# How forward broadening in a resist responds to a change of process

## The question

A point beam of electrons with kinetic energy 30 keV enters, at normal incidence, a model resist film of the hydrogen silsesquioxane kind, 50 nm thick. Elastic scattering spreads the beam on its way down. How does the rms radius of the beam at the bottom of the film respond to each of these changes?

1. The film is made 100 nm thick.
2. The beam energy is raised to 100 keV.
3. The film densifies to a fraction 0.8 of its thickness and keeps all its atoms.
4. A conducting layer of 10 nm is placed on top of the film.
5. The point beam is replaced by a parallel beam with an rms radius of 3 nm.

Each change is made alone, starting from the same reference film. For each one, reasoning gives the sign, and the calculation follows.

## The law and its premises

Let $z$ be the depth below the entry surface and $\mathbf r$ the lateral displacement from the beam axis, with $r^2=x^2+y^2$. Let $T$ be the mean-square space angle gained per unit depth. "Space angle" means the full polar deflection, so that $\theta^2=\theta_x^2+\theta_y^2$. The radian counts as a pure number.

The premises are:

- deflections are small, so that $\sin\theta\approx\theta$ and path length equals depth;
- separate deflections are independent and have random azimuth;
- the electron keeps its energy within the film;
- backscattered electrons are not counted.

A deflection $\boldsymbol\theta_i$ at depth $s_i$ displaces the electron at depth $z$ by $\boldsymbol\theta_i(z-s_i)$. The distance $z-s_i$ is the lever arm of that deflection. The total displacement is

$$\mathbf r(z)=\sum_i \boldsymbol\theta_i\,(z-s_i).$$

When this sum is squared and averaged, the cross terms vanish, because the azimuths are random and independent. A slice of thickness $ds$ contributes a mean-square angle $T\,ds$, weighted by the square of its lever arm. For constant $T$,

$$\langle r^2\rangle=\int_0^z T\,(z-s)^2\,ds=\frac{Tz^3}{3}.$$

The rms radius is therefore

$$w(z)=\sqrt{\langle r^2\rangle}=\sqrt{\frac{T}{3}}\;z^{3/2}.$$

Along one lateral axis the mean square is half as large, $\langle x^2\rangle=Tz^3/6$. The derivation adds variances and requires no large number of collisions per electron.

For small relative changes at the bottom of a film of thickness $t$, the law gives

$$\frac{\delta w}{w}=\frac12\,\frac{\delta T}{T}+\frac32\,\frac{\delta t}{t}.$$

This rule treats $T$ and $t$ as separate variables. If a process step changes both, both terms are needed.

## The reference film

The scattering power of the model film at 30 keV is an assumed parameter, $T_0=$ 10⁻⁴ rad$^2$ nm$^{-1}$. At the bottom, the rms space angle is $\sqrt{T_0t}=$ 0.0707 rad, and the rms radius is

$$w_0=\sqrt{T_0t^3/3},$$

which equals 2.04 nm. The computed widths rest on assumed parameters and belong to the model. Ratios in which $T_0$ cancels are independent of its value.

## Change 1: a thicker film

**Reasoning.** The width must grow, for two reasons. Doubling the thickness doubles the accumulated mean-square angle. It also doubles every lever arm when the deflections are compared at the same fractional depth, which multiplies the squared displacements by 4. The mean-square radius thus grows by $2\times4=8$, and the rms radius by $\sqrt8=2\sqrt2$.

**Calculation.** With $t=$ 100 nm and the same $T_0$, the rms radius at the bottom is 5.77 nm. The factor relative to the reference is 2.83.

The same law handles a thickness tolerance. If the film comes out at 52 nm instead of 50 nm, the small-change rule predicts a growth of 6 percent. The full power law gives 6.06 percent. The full value is the larger one because $t^{3/2}$ is a convex function and lies above its tangent.

## Change 2: a higher beam energy

The film thickness stays fixed, so the energy acts through $T$. This requires a model of the single deflection.

For a screened Coulomb potential with screening length $a$, the first Born approximation at small angles gives

$$\frac{d\sigma}{d\Omega}=\frac{4Z^2k^2}{(pv)^2\,(\theta^2+\theta_s^2)^2},\qquad k=\frac{e^2}{4\pi\varepsilon_0},\qquad \theta_s=\frac{\hbar}{pa}.$$

Here $Z$ is the atomic number, $p$ the momentum and $v$ the speed of the electron. The model counts deflections up to a fixed angle $\theta_m$. With $n$ atoms per unit volume and $d\Omega=2\pi\theta\,d\theta$,

$$T=n\int_0^{\theta_m}\theta^2\,\frac{d\sigma}{d\Omega}\,2\pi\theta\,d\theta
=\frac{4\pi nZ^2k^2}{(pv)^2}\,L(u),$$

$$L(u)=\ln(1+u)-\frac{u}{1+u},\qquad u=\left(\frac{\theta_m}{\theta_s}\right)^2=\left(\frac{\theta_m\,p\,a}{\hbar}\right)^2.$$

For several elements, $nZ^2$ becomes a sum over the elements, provided that one value of $a$ is used for all. This sum cancels when two energies are compared. The model assumes $a=$ 0.02 nm and $\theta_m=$ 0.3 rad.

**Reasoning.** Begin with the factor $1/(pv)^2$ and hold $L$ fixed. A faster electron spends less time near an atom, and its larger momentum turns less for a given impulse. Since $w\propto\sqrt T$, the width then varies as $1/(pv)$. At low speed $pv=2E$, which suggests a width factor of 0.300 for the rise from 30 to 100 keV.

Two corrections weaken this reduction. First, the relativistic relation

$$pv=\frac{E\,(E+2m_ec^2)}{E+m_ec^2}$$

makes $pv$ grow more slowly than $E$. Second, a larger momentum makes the screening angle $\theta_s$ smaller. This widens the range between $\theta_s$ and $\theta_m$, and $L$ grows, because $dL/du=u/(1+u)^2$ is positive.

Can the growth of $L$ reverse the sign? Its relative growth obeys

$$\frac{d\ln L}{d\ln u}=\frac{u^2}{(1+u)^2L}<\frac1L.$$

At 30 keV, $L=$ 2.44, which exceeds 1. From there upward $L$ grows more slowly than $u$, and $u$ is proportional to $p^2$. Hence $L/p^2$ falls while $v^2$ rises, and $T\propto L/(p^2v^2)$ must fall. The beam becomes narrower.

**Calculation.** The steps are:

- The relativistic factor alone multiplies the width by 0.318.
- The function $L$ rises from 2.44 to 3.66, which multiplies the width by 1.22.
- Together they give a width factor of 0.389.

The rms radius at the bottom becomes 0.794 nm. The scattering power itself falls to a fraction 0.151 of its reference value; the width falls by the square root of that fraction.

## Change 3: densification with all atoms kept

**Reasoning.** It is tempting to argue that a denser film scatters more and therefore broadens the beam more. The first half is true per unit depth, but the film is also thinner. Let the thickness change from $t$ to $qt$ at constant area. The atomic density and $T$ then rise by the factor $1/q$, if the scattering of each atom stays the same. The accumulated mean-square angle is

$$\frac{T}{q}\,(qt)=Tt,$$

so the angular spread at the bottom is unchanged. The electrons undergo statistically the same deflections, but every lever arm is shorter by the factor $q$. The rms radius must therefore shrink by the same factor.

**Calculation.** Insertion into the cubic law confirms this:

$$\langle r^2\rangle=\frac13\,\frac{T}{q}\,(qt)^3=q^2\,\frac{Tt^3}{3}.$$

For $q=$ 0.8, the rms radius falls to 1.63 nm.

The outcome depends on what is held fixed. If the density rises by the same factor $1/q$ while the thickness remains 50 nm, the film contains more atoms per area. The width then grows by $1/\sqrt q$, to 2.28 nm. The two cases have opposite signs, although the density rises equally in both. A prediction from density needs the thickness as a second piece of information.

## Change 4: a conducting layer on top

The layer has thickness $d=$ 10 nm and an assumed scattering power $T_c=$ 2 × 10⁻⁴ rad$^2$ nm$^{-1}$. The point beam now enters at the top of this layer, and the width is again taken at the bottom of the resist.

**Reasoning.** The layer lies above the resist, so its deflections have long lever arms: each is between $t$ and $t+d$. Within the resist, the mean squared lever arm is $t^2/3$. Per unit of mean-square angle, the layer therefore counts at least 3 times as much as the resist.

The layer adds a mean-square angle $T_cd=$ 0.00200 rad$^2$, compared with $T_0t=$ 0.00500 rad$^2$ from the resist. The mean-square radius must therefore grow by a factor between

$$1+3\,\frac{T_cd}{T_0t}\qquad\text{and}\qquad 1+3\,\frac{T_cd}{T_0t}\left(1+\frac dt\right)^2,$$

that is, between 2.20 and 2.73.

**Calculation.** Integrating the squared lever arm over both layers gives

$$\langle r^2\rangle=\frac{T_0t^3}{3}+\frac{T_c}{3}\left[(t+d)^3-t^3\right].$$

The mean-square radius grows by the factor 2.46, which lies inside the predicted interval. The rms radius becomes 3.20 nm.

It would be a slip to compute the width at the exit of the top layer, $\sqrt{T_cd^3/3}=$ 0.258 nm, and to add it in quadrature to $w_0$. That gives 2.06 nm. The slip discards the directions that the electrons carry out of the layer. These directions continue to produce displacement through the whole resist.

Position in the stack also decides whether there is a response. The same layer placed beneath the resist leaves this forward width unchanged, since an electron reaches the bottom of the resist before it meets the layer. This follows from the premise that backscattered electrons are not counted.

## Change 5: a beam of finite size

**Reasoning.** Let the incident beam be parallel, with rms radius $b$ and a starting position independent of the later deflections. Variances again add, so the total radius must increase. But the initial radius does not depend on the film. It dilutes the response to every change of thickness or energy.

**Calculation.** The total rms radius is

$$W=\sqrt{b^2+\frac{T_0t^3}{3}}.$$

With $b=$ 3 nm, the reference film gives $W=$ 3.63 nm. If the film is then made 100 nm thick, the total becomes 6.51 nm. The growth factor is 1.79, compared with 2.83 for the point beam.

The local exponent shows the dilution directly:

$$\frac{d\ln W}{d\ln t}=\frac32\,\frac{T_0t^3/3}{b^2+T_0t^3/3}.$$

At 50 nm it equals 0.475, instead of 3/2. An exponent fitted to total widths is therefore smaller than the exponent of the scattering contribution. To recover the cubic law, subtract $b^2$ from $W^2$ before fitting.

## Using two responses against each other

Suppose the film must be 100 nm thick, but a point beam may arrive at the bottom no wider than in the reference case. Which beam energy satisfies this?

**Reasoning.** Doubling the thickness multiplies $t^3$ by 8, so $T$ must fall to $1/8$ of its reference value. At 100 keV it has fallen to 0.151, which is still above $1/8$. Since $T$ decreases with energy, the required energy is higher than 100 keV.

**Calculation.** The condition is

$$\frac{L(E)}{L(E_0)}\left[\frac{(pv)_{E_0}}{(pv)_E}\right]^2=\frac18,\qquad E_0=\text{reference energy}.$$

Its solution is $E=$ 113 keV. The result depends on the assumed $a$ and $\theta_m$, which enter through $L$, but not on $T_0$.

At what energy does the thicker film broaden a point beam no more than the reference film does at 30 keV? The rms radius at the bottom is plotted against beam energy for films of 50 nm and 100 nm, with $T_0=$ 10⁻⁴ rad$^2$ nm$^{-1}$ at 30 keV, $a=$ 0.02 nm and $\theta_m=$ 0.3 rad held fixed. Both curves fall with energy, and the one for the thicker film comes down to the reference radius $w_0=$ 2.04 nm at 113 keV.

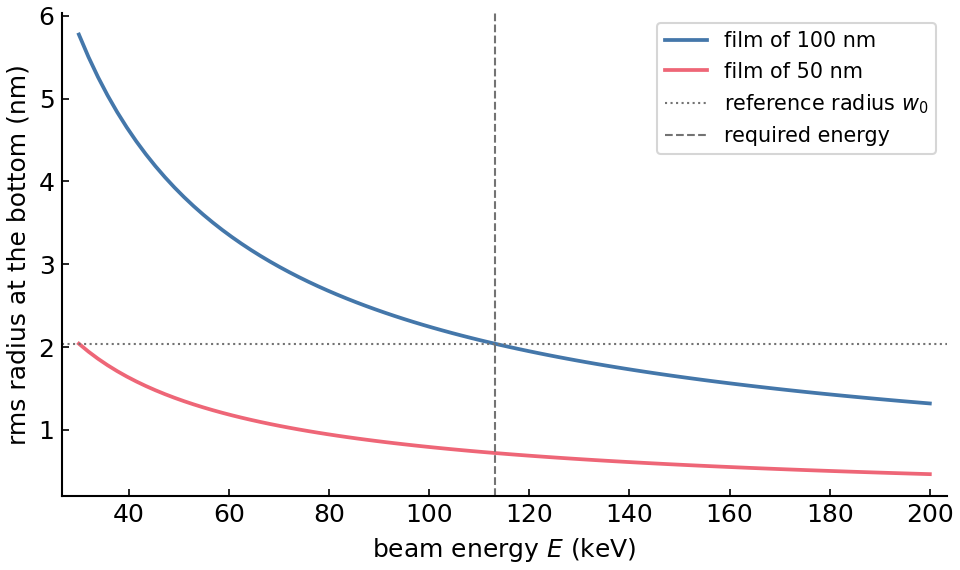

## The responses side by side

The reference is a point beam with rms radius 2.04 nm at the bottom of the resist.

| Single change | What it alters | New rms radius (nm) | Factor |
|---|---|---:|---:|
| Thickness to 100 nm | more deflections, longer lever arms | 5.77 | 2.83 |
| Energy to 100 keV | smaller $T$ | 0.794 | 0.389 |
| Densification, atoms kept | same angles, shorter lever arms | 1.63 | 0.800 |
| Conducting layer on top | added angles with long lever arms | 3.20 | 1.57 |
| Incident radius 3 nm | added initial variance | 3.63 | 1.78 |

The first four rows follow from the same two questions: how much mean-square angle is accumulated after the change, and over what distances do the deflections act? The first quantity enters $\langle r^2\rangle$ linearly, the second as a square. In the last row, the initial position variance $b^2$ is added as a separate term.